# Detwinning time of a copper nanotwin lamella at 200 °C

Dear colleague,

A twin lamella whose two incoherent ends are free to move shortens at a constant rate, and it vanishes after a time proportional to its length and to its thickness. I derive this time for you as a worked problem on a model of a plated copper film.

## Problem

A (111)-oriented copper film with unit normal $\mathbf n$ and a free upper surface lies on a rigid substrate. One grain contains a twin lamella, whose lattice is that of the surrounding matrix rotated by half a turn about $\mathbf n$. Two coherent twin boundaries, parallel to the film and a distance $d$ apart, bound the lamella above and below. Two incoherent boundaries, perpendicular to its length, close its ends. The length $L$ has the initial value $W$. The cross-section is the same along a depth $b$, and side faces are left out of the model.

I take the following premises.

1. The ends stay flat and the coherent boundaries do not migrate, so $d$ is constant.
2. All boundaries are sharp. Their free energies per area, $\gamma_t$ for the coherent and $\gamma_i$ for the incoherent ones, are independent of length and strain.
3. The ends do not interact before they meet, and nothing pins them or drags on their edges.
4. A passing end changes the lattice orientation without net shear or change of volume.
5. An end moves with speed $v=MP$. The pressure $P$ counts as positive when it drives the end into the lamella, and the mobility is $M=M_0\exp(-Q/k_BT)$, with $k_B$ the Boltzmann constant.
6. The grain is linearly elastic and is treated as laterally unbounded. The substrate holds it at an equal biaxial strain $e$, with tension counted as positive.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 200 °C, or 473.15 K | given |
| Initial length $W$ | 800 nm | given |
| Thickness $d$ | 20 nm | given |
| In-plane strain $e$ | −0.002 | given |
| Coherent boundary energy $\gamma_t$ | 20 mJ/m² | assumed |
| Mobility prefactor $M_0$ | 10 m/(MPa s) | assumed |
| Activation energy $Q$ | 1 eV | assumed |
| Elastic constant $C_{11}$ | 168.3 GPa | compiled |
| Elastic constant $C_{12}$ | 121.2 GPa | compiled |
| Elastic constant $C_{44}$ | 75.7 GPa | compiled |

The elastic constants are compiled room-temperature values for copper, listed by Blaschke, and I take them as unchanged at $T$. Results that rest on $\gamma_t$, $M_0$ or $Q$ belong to the model and are not properties of copper.

**(a)** Find the elastic energy density, and decide whether it drives the ends.

**(b)** Find the pressure on each end.

**(c)** Find the time in which the lamella vanishes when both ends retract, and compare it with the time when one end is held fixed.

**(d)** Independent lamellae share the same $W$ and $b$, and their thicknesses are distributed uniformly between $d_1=10$ nm and $d_2=50$ nm. What fractions of their number and of their coherent boundary area survive an anneal of $t_a=20$ min at $T$?

## Solution

### (a) Elastic energy

With $\mathbf 1$ the unit tensor, I try the uniform strain

$$\boldsymbol\varepsilon=e\,\mathbf 1+\delta\,\mathbf n\mathbf n^{\mathsf T},$$

in which $e+\delta$ is the strain normal to the film. In the cube axes of the matrix, $\mathbf n=(1,1,1)/\sqrt3$, so every element of $\mathbf n\mathbf n^{\mathsf T}$ equals $1/3$. Hooke's law for a cubic crystal reads $\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$ and $\sigma_{12}=2C_{44}\varepsilon_{12}$, with cyclic permutations. Writing $A=C_{11}+2C_{12}$, we obtain diagonal stresses $A(e+\delta/3)$ and off-diagonal stresses $2C_{44}\delta/3$.

The free surface requires $\boldsymbol\sigma\mathbf n=0$, which gives

$$A\left(e+\frac{\delta}{3}\right)+\frac43C_{44}\delta=0,\qquad \delta=-\frac{3Ae}{A+4C_{44}}.$$

The stress and the energy density $w=\tfrac12\sum_{ij}\sigma_{ij}\varepsilon_{ij}$ are then

$$\boldsymbol\sigma=Ye\,(\mathbf 1-\mathbf n\mathbf n^{\mathsf T}),\qquad w=Ye^2,\qquad Y=\frac{6C_{44}A}{A+4C_{44}}.$$

With $A=410.7$ GPa, the biaxial modulus is $Y=261$ GPa, and

$$w=261\ \mathrm{GPa}\times(−0.002)^2=1.05\ \mathrm{MPa}.$$

Both $\boldsymbol\varepsilon$ and $\boldsymbol\sigma$ are built from $\mathbf 1$ and $\mathbf n\mathbf n^{\mathsf T}$, which a half turn about $\mathbf n$ leaves unchanged. The same strain therefore produces the same stress in the twin. By premise 4 the twin has no shape change to accommodate, so this uniform state keeps displacements and tractions continuous across all four boundaries, wherever the ends stand. The total elastic energy $F_{\rm el}$ is thus independent of $L$, and **the biaxial strain does not drive the ends**.

### (b) Driving pressure

Each coherent boundary has the area $bL$, and each end has the area $bd$. Up to a constant, the free energy at fixed temperature and substrate strain is

$$F(L)=2\gamma_t\,bL+2\gamma_i\,bd+F_{\rm el}.$$

When one end retracts by $\Delta x$, the last two terms stay the same and $F$ falls by $2\gamma_t b\,\Delta x$. The pressure is this decrease divided by the swept volume $bd\,\Delta x$:

$$P=\frac{1}{bd}\frac{\mathrm dF}{\mathrm dL}=\frac{2\gamma_t}{d}.$$

It contains neither $L$ nor $\gamma_i$. Since $1\ \mathrm{mJ/m^2}=1\ \mathrm{MPa\,nm}$,

$$P=\frac{2\times 20\ \mathrm{MPa\,nm}}{20\ \mathrm{nm}}=2\ \mathrm{MPa}.$$

### (c) Detwinning time

At the given temperature $k_BT=40.8$ meV, so $Q/k_BT=24.53$ and the Boltzmann factor is 2.23 × 10⁻¹¹. The mobility is therefore $M=0.223$ nm/(MPa s), and each end moves at

$$v=MP=0.223\ \frac{\mathrm{nm}}{\mathrm{MPa\,s}}\times 2\ \mathrm{MPa}=0.446\ \mathrm{nm/s}.$$

Both ends move inward, so the length falls at twice this speed:

$$\frac{\mathrm dL}{\mathrm dt}=-2v=-\frac{4M\gamma_t}{d},\qquad L(t)=W-\frac{4M\gamma_t}{d}\,t.$$

The ends meet when $L=0$, at the time

$$\boxed{\tau=\frac{Wd}{4M\gamma_t}}$$

which holds under premises 1 to 6. With our data,

$$\tau=\frac{800\ \mathrm{nm}\times 20\ \mathrm{nm}}{4\times 0.223\ \mathrm{nm\,MPa^{-1}\,s^{-1}}\times 20\ \mathrm{MPa\,nm}}=897\ \mathrm{s}.$$

The model lamella **vanishes after 14.9 min**. If one end is held fixed, the other must travel the whole length $W$ instead of $W/2$. The time is then $W/v=Wd/(2M\gamma_t)=2\tau$, or 29.9 min.

You can check the factors by an energy balance. Each end dissipates the power $Pv\,bd$, so the two together dissipate

$$2Pv\,bd\,\tau=2\,\frac{2\gamma_t}{d}\,v\,bd\,\frac{W}{2v}=2\gamma_t\,bW.$$

This equals the initial free energy of the two coherent boundaries. The remaining energy $2\gamma_i bd$ is released when the ends meet and annihilate.

### (d) Survivors of an anneal

Setting $\tau=t_a$ defines the critical thickness

$$d_c=\frac{4M\gamma_t\,t_a}{W}=26.8\ \mathrm{nm}.$$

Thinner lamellae have vanished by the end of the anneal. A lamella of thickness $d>d_c$ retains the length $W(1-d_c/d)$. Here $d_1<d_c<d_2$, so the surviving fraction by number is

$$f_N=\frac{d_2-d_c}{d_2-d_1}=0.581.$$

The coherent area of a lamella is proportional to its length, so the surviving fraction of that area is

$$f_A=\frac{1}{d_2-d_1}\int_{d_c}^{d_2}\left(1-\frac{d_c}{s}\right)\mathrm ds=\frac{d_2-d_c-d_c\ln(d_2/d_c)}{d_2-d_1}=0.163,$$

where $s$ runs over the thicknesses. The area fraction is smaller than the number fraction because the survivors have also shortened. The mean thickness by number rises from $(d_1+d_2)/2=30$ nm to $(d_c+d_2)/2=38.4$ nm, although no lamella has thickened.

The annealing time $t_a$ is varied in the plot of $f_N$ and $f_A$, at 200 °C with $W=800$ nm and initial thicknesses from 10 to 50 nm. Until $d_c$ reaches $d_1$ at 7.5 min, every lamella survives and the integral for $f_A$ starts at $d_1$, so $f_N$ stays at 1 while the coherent area already shrinks. After that $f_N$ falls linearly and $f_A$ stays below it, until both reach zero when the thickest lamellae vanish at 37.4 min.

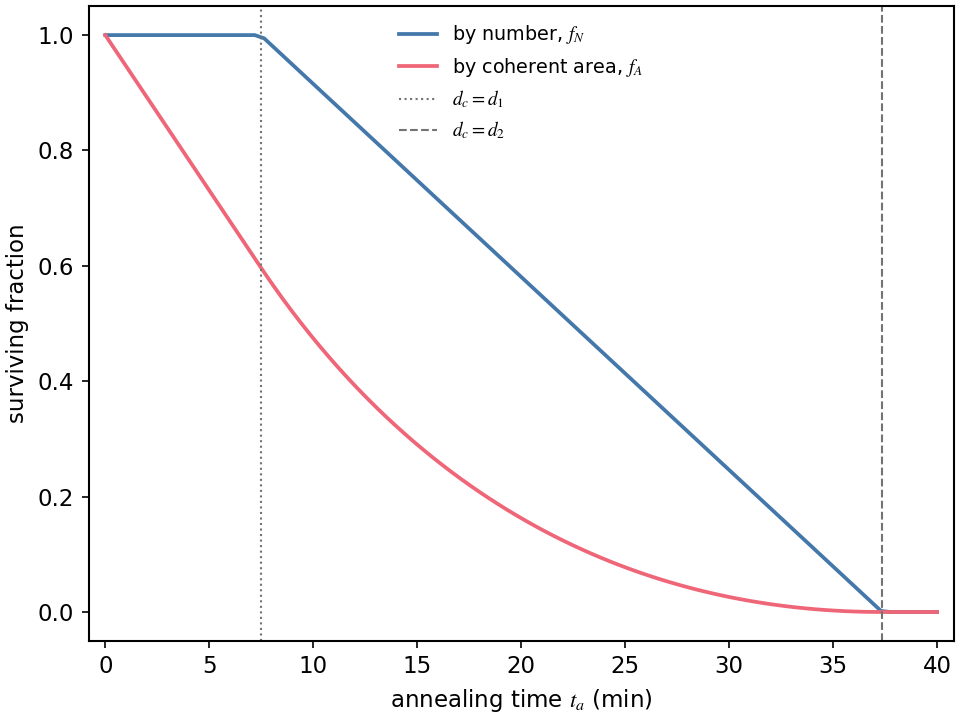

To compare the model with your cross-sections, multiply $L(t)$ by $d$:

$$L(t)\,d=Wd-4M\gamma_t\,t.$$

Until it vanishes, each lamella loses cross-sectional area at the same rate, whatever its length and thickness. The assumed parameters give $4M\gamma_t=17.8$ nm²/s. If you plot this area against annealing time, the model predicts parallel straight lines, and their common slope $-4M\gamma_t$ determines the product of the end mobility and the coherent boundary energy.